\section*{Supply ramp and power-up determinism of an SRAM latch}

As the supply of an SRAM cell rises, the latch passes from damping the voltage difference between its storage nodes to amplifying it. A fixed mismatch pushes this difference one way, noise pushes it either way, and the resulting sign is the power-up bit. In the linear model below, the outcome of a slow ramp is set by one signal-to-noise ratio, which grows as the fourth root of the ramp time and as the inverse square root of the noise strength.

\subsection*{Model and conventions}

Let $v$ be the voltage difference, $C$ the capacitance of the difference mode and $G$ its loss conductance. The cross-coupling supplies a noiseless transconductance $g_m(t)$ that rises linearly with the supply from $0$ to $2G$ during the ramp time $t_r$. The time origin is at mid-ramp, where the net gain $g_m-G$ changes sign. With a constant mismatch current $I_b$,
\begin{equation}
C\frac{dv}{dt}=[g_m(t)-G]\,v+I_b+i_n(t).
\end{equation}
Here $i_n$ is the Johnson--Nyquist current of $G$ at temperature $T$: Gaussian, of zero mean, with correlation $2k_BTG\,\delta(t-t')$. Division by $C$ gives
\begin{equation}\label{eq:model}
\frac{dv}{dt}=r\,t\,v+b+\xi(t),\qquad
\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),
\end{equation}
where
\begin{equation}\label{eq:circuit}
r=\frac{2}{\tau_0t_r},\qquad b=\frac{I_b}{C},\qquad
D=\frac{k_BTG}{C^2},\qquad \tau_0=\frac{C}{G}.
\end{equation}

We assume that \eqref{eq:model} holds with constant $r$, $b$ and $D$ throughout a window inside the ramp. The window opens at $t=-t_0$ with a given value $v_0$ and closes at the read time $t=t_1$. The bit is the sign of $v(t_1)$, and $P$ is the probability that it is positive. Reversing $b$ and $v_0$ turns $P$ into $1-P$, so for a single cell we take $b>0$ and call $\varepsilon=1-P$ the error probability. The standard normal density is $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, and $\Phi(x)$ is its integral from $-\infty$ to $x$.

\subsection*{Dimensional analysis}

The units of $r$, $b$ and $D$ are $\mathrm{s^{-2}}$, $\mathrm{V/s}$ and $\mathrm{V^2/s}$. Three parameters with two independent dimensions form one dimensionless group. The gain sweep defines a time $\tau$, during which the bias moves $v$ by $v_b$ and the noise spreads it by an amount of order $v_n$:
\begin{equation}
\tau=r^{-1/2},\qquad v_b=b\tau,\qquad v_n=\sqrt{D\tau},\qquad
\beta=\frac{v_b}{v_n}=\frac{b}{\sqrt D\,r^{1/4}}.
\end{equation}
In the variables $s=t/\tau$ and $u=v/v_n$, and with $\delta(\tau s)=\delta(s)/\tau$, the model becomes
\begin{equation}\label{eq:scaled}
\frac{du}{ds}=s\,u+\beta+\eta(s),\qquad
\langle\eta(s)\eta(s')\rangle=2\,\delta(s-s').
\end{equation}
The window adds three groups: $s_0=t_0/\tau$, $s_1=t_1/\tau$ and $\rho=v_0/v_b$. Wherever they drop out, $P$ is a function of $\beta$. The quarter power is then the product of two square roots: drift gains on diffusion as $\tau^{1/2}$, and $\tau=\sqrt{\tau_0t_r/2}$ grows as $t_r^{1/2}$.

\subsection*{Solution}

The variable $y=u\,e^{-s^2/2}$ has the sign of $v$ and obeys $dy/ds=e^{-s^2/2}(\beta+\eta)$. Its final value is linear in the noise and is therefore Gaussian, with mean and variance
\begin{align}
\mu&=\beta\rho\,e^{-s_0^2/2}+\beta\int_{-s_0}^{s_1}e^{-s^2/2}\,ds,\label{eq:mean}\\
\sigma^2&=2\int_{-s_0}^{s_1}e^{-s^2}\,ds.\label{eq:var}
\end{align}
Hence $P=\Phi(Z)$ with $Z=\mu/\sigma$. In the long-window limit, $s_0,s_1\to\infty$ at fixed $\rho$, the mean tends to $\beta\sqrt{2\pi}$ and the variance to $2\sqrt\pi$. Writing $z=\pi^{1/4}\beta$ for the limit of $Z$, we obtain
\begin{equation}\label{eq:law}
P=\Phi(z),\qquad
z=\frac{b}{\sqrt D}\left(\frac{\pi}{r}\right)^{1/4}
=\frac{b}{\sqrt D}\left(\frac{\pi\tau_0t_r}{2}\right)^{1/4}.
\end{equation}
This is the quarter-power law. Doubling $z$ takes twice the bias, a quarter of the noise strength, or a ramp 16 times as long.

\subsection*{Noise-dominated and bias-dominated cells}

For $z\ll1$, expanding $\varphi$ and integrating term by term gives
\begin{equation}\label{eq:small}
P-\frac12=\frac{z}{\sqrt{2\pi}}\left[1-\frac{z^2}{6}+O(z^4)\right].
\end{equation}
For $z\gg1$ we use $\varphi'(x)=-x\varphi(x)$ and integrate the tail by parts twice:
\begin{equation}
\varepsilon=\Phi(-z)=\frac{\varphi(z)}{z}-\frac{\varphi(z)}{z^3}
+3\int_z^\infty\frac{\varphi(x)}{x^4}\,dx.
\end{equation}
The last term is positive and smaller than $3\varphi(z)/z^5$, so
\begin{equation}\label{eq:large}
\varepsilon=\frac{e^{-z^2/2}}{\sqrt{2\pi}\,z}\left[1-\frac{1}{z^2}+O(z^{-4})\right].
\end{equation}

We place the crossover at $z=1$, where $P=0.841$. Solving this condition for each parameter with the others fixed gives the table below. Its last two columns list the leading terms; the corrections follow by inserting the entry of the third column for $z$ in \eqref{eq:small} and \eqref{eq:large}.

\begin{center}
\begin{tabular}{llll}
\hline
Parameter & Crossover & $\sqrt{2\pi}\,(P-\frac12)$ for $z\ll1$ & $-2\ln\varepsilon$ for $z\gg1$\\
\hline
$b$ & $b_\times=\sqrt D\,(r/\pi)^{1/4}$ & $b/b_\times$ & $(b/b_\times)^2$\\
$D$ & $D_\times=b^2\sqrt{\pi/r}$ & $(D_\times/D)^{1/2}$ & $D_\times/D$\\
$r$ & $r_\times=\pi b^4/D^2$ & $(r_\times/r)^{1/4}$ & $(r_\times/r)^{1/2}$\\
$t_r$ & $t_\times=2D^2/(\pi\tau_0b^4)$ & $(t_r/t_\times)^{1/4}$ & $(t_r/t_\times)^{1/2}$\\
\hline
\end{tabular}
\end{center}

The excess probability of a weakly biased cell thus grows as $t_r^{1/4}$. The error probability of a strongly biased cell falls as a stretched exponential, proportional to $t_r^{-1/4}\exp[-\frac12(t_r/t_\times)^{1/2}]$.

\subsection*{Finite windows and fast ramps}

Evaluating \eqref{eq:mean} and \eqref{eq:var} at finite limits gives
\begin{equation}\label{eq:window}
\frac{Z}{z}=
\frac{\mathrm{erf}(s_0/\sqrt2)+\mathrm{erf}(s_1/\sqrt2)+\sqrt{2/\pi}\,\rho\,e^{-s_0^2/2}}
{\sqrt{2\,(\mathrm{erf}\,s_0+\mathrm{erf}\,s_1)}}.
\end{equation}
For large $s_0$ and $s_1$ we insert $\mathrm{erf}(x/\sqrt2)=1-2\Phi(-x)$ and use \eqref{eq:large}. The denominator approaches its limit with the faster factors $e^{-s_0^2}$ and $e^{-s_1^2}$, so the leading corrections come from the numerator:
\begin{equation}\label{eq:long}
\frac{Z}{z}=1+\left(\rho-\frac{1}{s_0}\right)\varphi(s_0)-\frac{\varphi(s_1)}{s_1}
+O\!\left(\frac{\varphi(s_0)}{s_0^3}+\frac{\varphi(s_1)}{s_1^3}\right).
\end{equation}
The start term vanishes for $v_0=b/(rt_0)$, the value at which the initial drift is zero. A residual voltage weighs as much as the whole bias when $|\rho|\varphi(s_0)=1$. For $|\rho|>\sqrt{2\pi}$ this memory crossover lies at $s_0^2=2\ln(|\rho|/\sqrt{2\pi})$. Starting long before the gain changes sign therefore means $s_0\gg1$ together with $|\rho|\varphi(s_0)\ll1$.

Now let the window cover the whole ramp and set $v_0=0$, so that $s_0=s_1=\sqrt{t_r/(2\tau_0)}$. For a slow ramp \eqref{eq:long} becomes
\begin{equation}
\frac{Z}{z}\simeq1-2\sqrt{\frac{\tau_0}{\pi t_r}}\;e^{-t_r/(4\tau_0)}.
\end{equation}
For a fast ramp, $s_0\ll1$, expanding the integrands gives
\begin{equation}
\mu=2\beta s_0\left(1-\frac{s_0^2}{6}+\frac{s_0^4}{40}-\dots\right),\qquad
\sigma^2=4s_0\left(1-\frac{s_0^2}{3}+\frac{s_0^4}{10}-\dots\right).
\end{equation}
The terms of relative order $s_0^2$ cancel in $\mu/\sigma$, leaving
\begin{equation}\label{eq:fast}
Z=\beta\sqrt{s_0}\left[1-\frac{s_0^4}{90}+O(s_0^6)\right],\qquad
\beta\sqrt{s_0}=b\sqrt{\frac{t_r}{2D}}.
\end{equation}
The leading term is drift against free diffusion over the time $t_r$, and its exponent is $1/2$. It meets the quarter-power law at $s_0=\sqrt\pi$, which defines a second crossover,
\begin{equation}
t_f=2\pi\tau_0.
\end{equation}
At $t_r=t_f$, equation \eqref{eq:window} gives $Z/z=0.929$.

The two crossovers are ordered by $t_\times/t_f=[D/(\pi\tau_0b^2)]^2$. If $D\gg\pi\tau_0b^2$, the cell reaches $Z=1$ within the quarter-power range, at $t_r\simeq t_\times$. If $D\ll\pi\tau_0b^2$, it does so within the range of \eqref{eq:fast}, at $t_r\simeq2D/b^2$.

\subsection*{An array of cells}

Take the long-window limit and let the cells share $r$ and $D$, while $b$ is Gaussian across the array with zero mean and standard deviation $\sigma_b$. Define
\begin{equation}
\zeta=\frac{\sigma_b}{\sqrt D}\left(\frac{\pi}{r}\right)^{1/4}.
\end{equation}
A power-up bit is then the sign of $\zeta x+n$, where $x=b/\sigma_b$ and $n$ are independent standard normal variables. The value of $x$ belongs to the cell, and $n$ is drawn anew at each power-up.

Two linear combinations of such variables whose coefficient vectors enclose an angle $\theta$ have opposite signs with probability $\theta/\pi$. The reason is that the random vector, projected on their plane, has a uniformly distributed direction, and opposite signs occupy two sectors of opening $\theta$.

The vectors $(1,0)$ and $(\zeta,1)$ give the expected fraction $E$ of bits that oppose their bias. The vectors $(\zeta,1,0)$ and $(\zeta,0,1)$ give the expected fraction $H$ that differ between two power-ups:
\begin{equation}\label{eq:array}
E=\frac1\pi\arctan\frac1\zeta,\qquad
H=\frac1\pi\arccos\frac{\zeta^2}{1+\zeta^2}.
\end{equation}
At the crossover $\zeta=1$ these are $1/4$ and $1/3$. Taylor expansion on either side gives
\begin{align}
\zeta\ll1:&\quad E\simeq\frac12-\frac{\zeta}{\pi}\left(1-\frac{\zeta^2}{3}\right),
&H&\simeq\frac12-\frac{\zeta^2}{\pi}\left(1-\zeta^2\right),\\
\zeta\gg1:&\quad E\simeq\frac{1}{\pi\zeta}\left(1-\frac{1}{3\zeta^2}\right),
&H&\simeq\frac{\sqrt2}{\pi\zeta}\left(1-\frac{5}{12\zeta^2}\right).
\end{align}

For large $\zeta$ both fractions fall as $D^{1/2}t_r^{-1/4}$. This power law comes from the nearly balanced cells. The density of $z$ near zero is $1/(\sqrt{2\pi}\,\zeta)$, the integral of $\Phi(-|z|)$ over all $z$ is $\sqrt{2/\pi}$, and their product is the leading term of $E$.

\subsection*{Cooling that halves $D$}

Hold $C$, $G$, $I_b$, $t_r$ and $v_0$ fixed and halve $T$. By \eqref{eq:circuit} this halves $D$ at fixed $r$ and $b$; primes denote the cold values. Since $s_0$, $s_1$ and $\rho$ do not contain $D$, we have $Z'=\sqrt2\,Z$ for any window. In the long-window limit the cooling is equivalent to a ramp four times as long. It divides $b_\times$ by $\sqrt2$ and $t_\times$ by 4, and it leaves $t_f$ unchanged.

Evaluating \eqref{eq:small} and \eqref{eq:large} at $z$ and at $\sqrt2\,z$ gives
\begin{align}
\frac{P'-\frac12}{P-\frac12}&=\sqrt2\left[1-\frac{z^2}{6}+O(z^4)\right],&&z\ll1,\\
\varepsilon'&=\sqrt\pi\,z\,\varepsilon^2\left[1+\frac{3}{2z^2}+O(z^{-4})\right],&&z\gg1.\label{eq:square}
\end{align}
The gain $P'-P=\Phi(\sqrt2\,z)-\Phi(z)$ vanishes in both limits. It is stationary where $\sqrt2\,e^{-z^2}=e^{-z^2/2}$, so it peaks at $z=\sqrt{\ln2}=0.833$, with a height of 8.30 percentage points.

For numbers we take a model cell with the assumed parameters $C=2$~fF, $G=1$~$\mu$S and $I_b=0.3$~nA, and an array with an assumed current spread $C\sigma_b=1$~nA. The ramp lasts $t_r=10$~$\mu$s, the window covers all of it, and $v_0=0$. Then $r=100$~$\mu\mathrm{s}^{-2}$, $b=0.150$~mV/ns, $\tau=100$~ns and $v_b=15$~mV. The window has $s_0=s_1=50$, so we use \eqref{eq:law} and \eqref{eq:array}, which give the following values for the model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Warm & Cold\\
\hline
$T$ (K) & 300 & 150\\
$D$ ($\mathrm{mV^2/ns}$) & 1.04 & 0.518\\
$v_n$ (mV) & 10.2 & 7.20\\
$b_\times$ (mV/ns) & 0.0764 & 0.0540\\
$t_\times$ (ns) & 674 & 169\\
$z$ & 1.96 & 2.78\\
$\varepsilon$ (\%) & 2.49 & 0.276\\
$\zeta$ & 6.54 & 9.25\\
$E$ (\%) & 4.83 & 3.43\\
$H$ (\%) & 6.82 & 4.84\\
\hline
\end{tabular}
\end{center}

Both values of $t_\times$ exceed $t_f=12.6$~ns by more than a factor of ten, so the crossover stays in the quarter-power range. The two-term form \eqref{eq:square} gives $\varepsilon'\simeq0.299$\,\%, against 0.276\,\% from \eqref{eq:law}. Reading the sign early, at $t_1=2\tau$, lowers $Z$ by 2.16\,\% at either temperature, according to \eqref{eq:window}.

The full result \eqref{eq:window} is compared in the figure with the quarter-power law \eqref{eq:law} and the leading fast-ramp term of \eqref{eq:fast}, for the model cell at 300 K with $v_0=0$ and a window that covers the whole ramp. As $t_r$ grows at fixed $C$, $G$ and $I_b$, the logarithmic slope of $Z$ changes from $1/2$ to $1/4$ near $t_f$, well before $Z$ reaches 1 at $t_\times=674$~ns. The curve for 150 K lies higher by a factor $\sqrt2$ throughout, so it bends at the same $t_f$ but reaches $Z=1$ already at 169~ns.

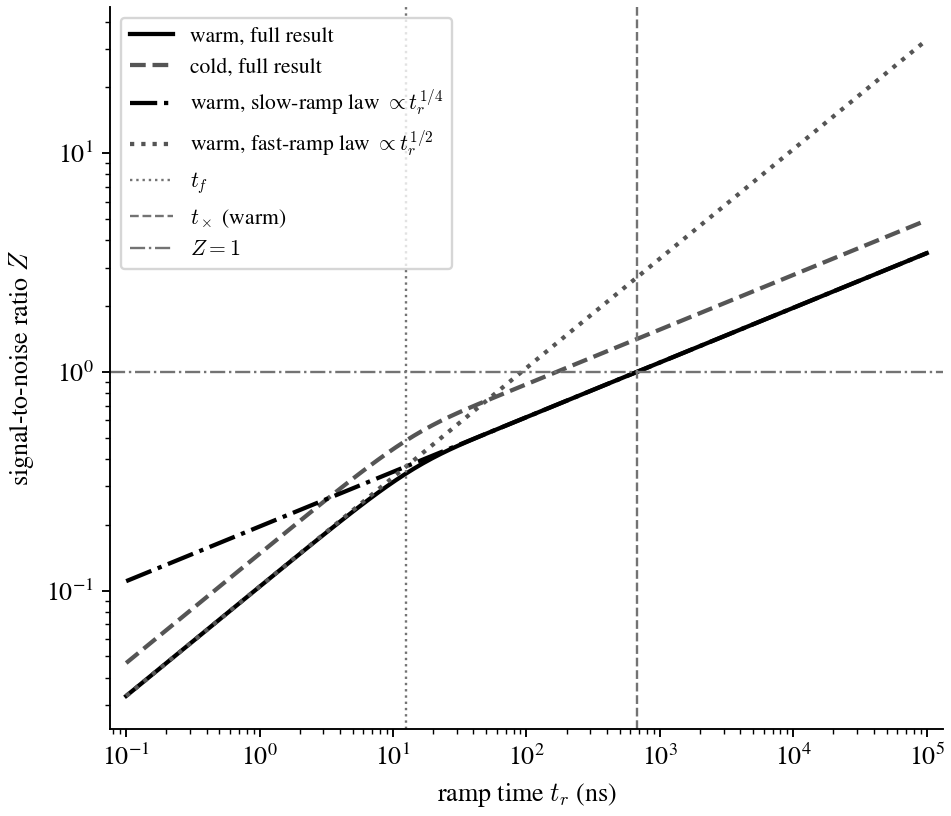

The cooling divides the error probability of the chosen cell by 9.01. It divides the array fraction $E$ by 1.41 and $H$ by 1.41, both within one percent of the large-$\zeta$ limit $\sqrt2$. At the warm temperature, the same three reductions require lengthening the ramp from 10 to 40~$\mu$s.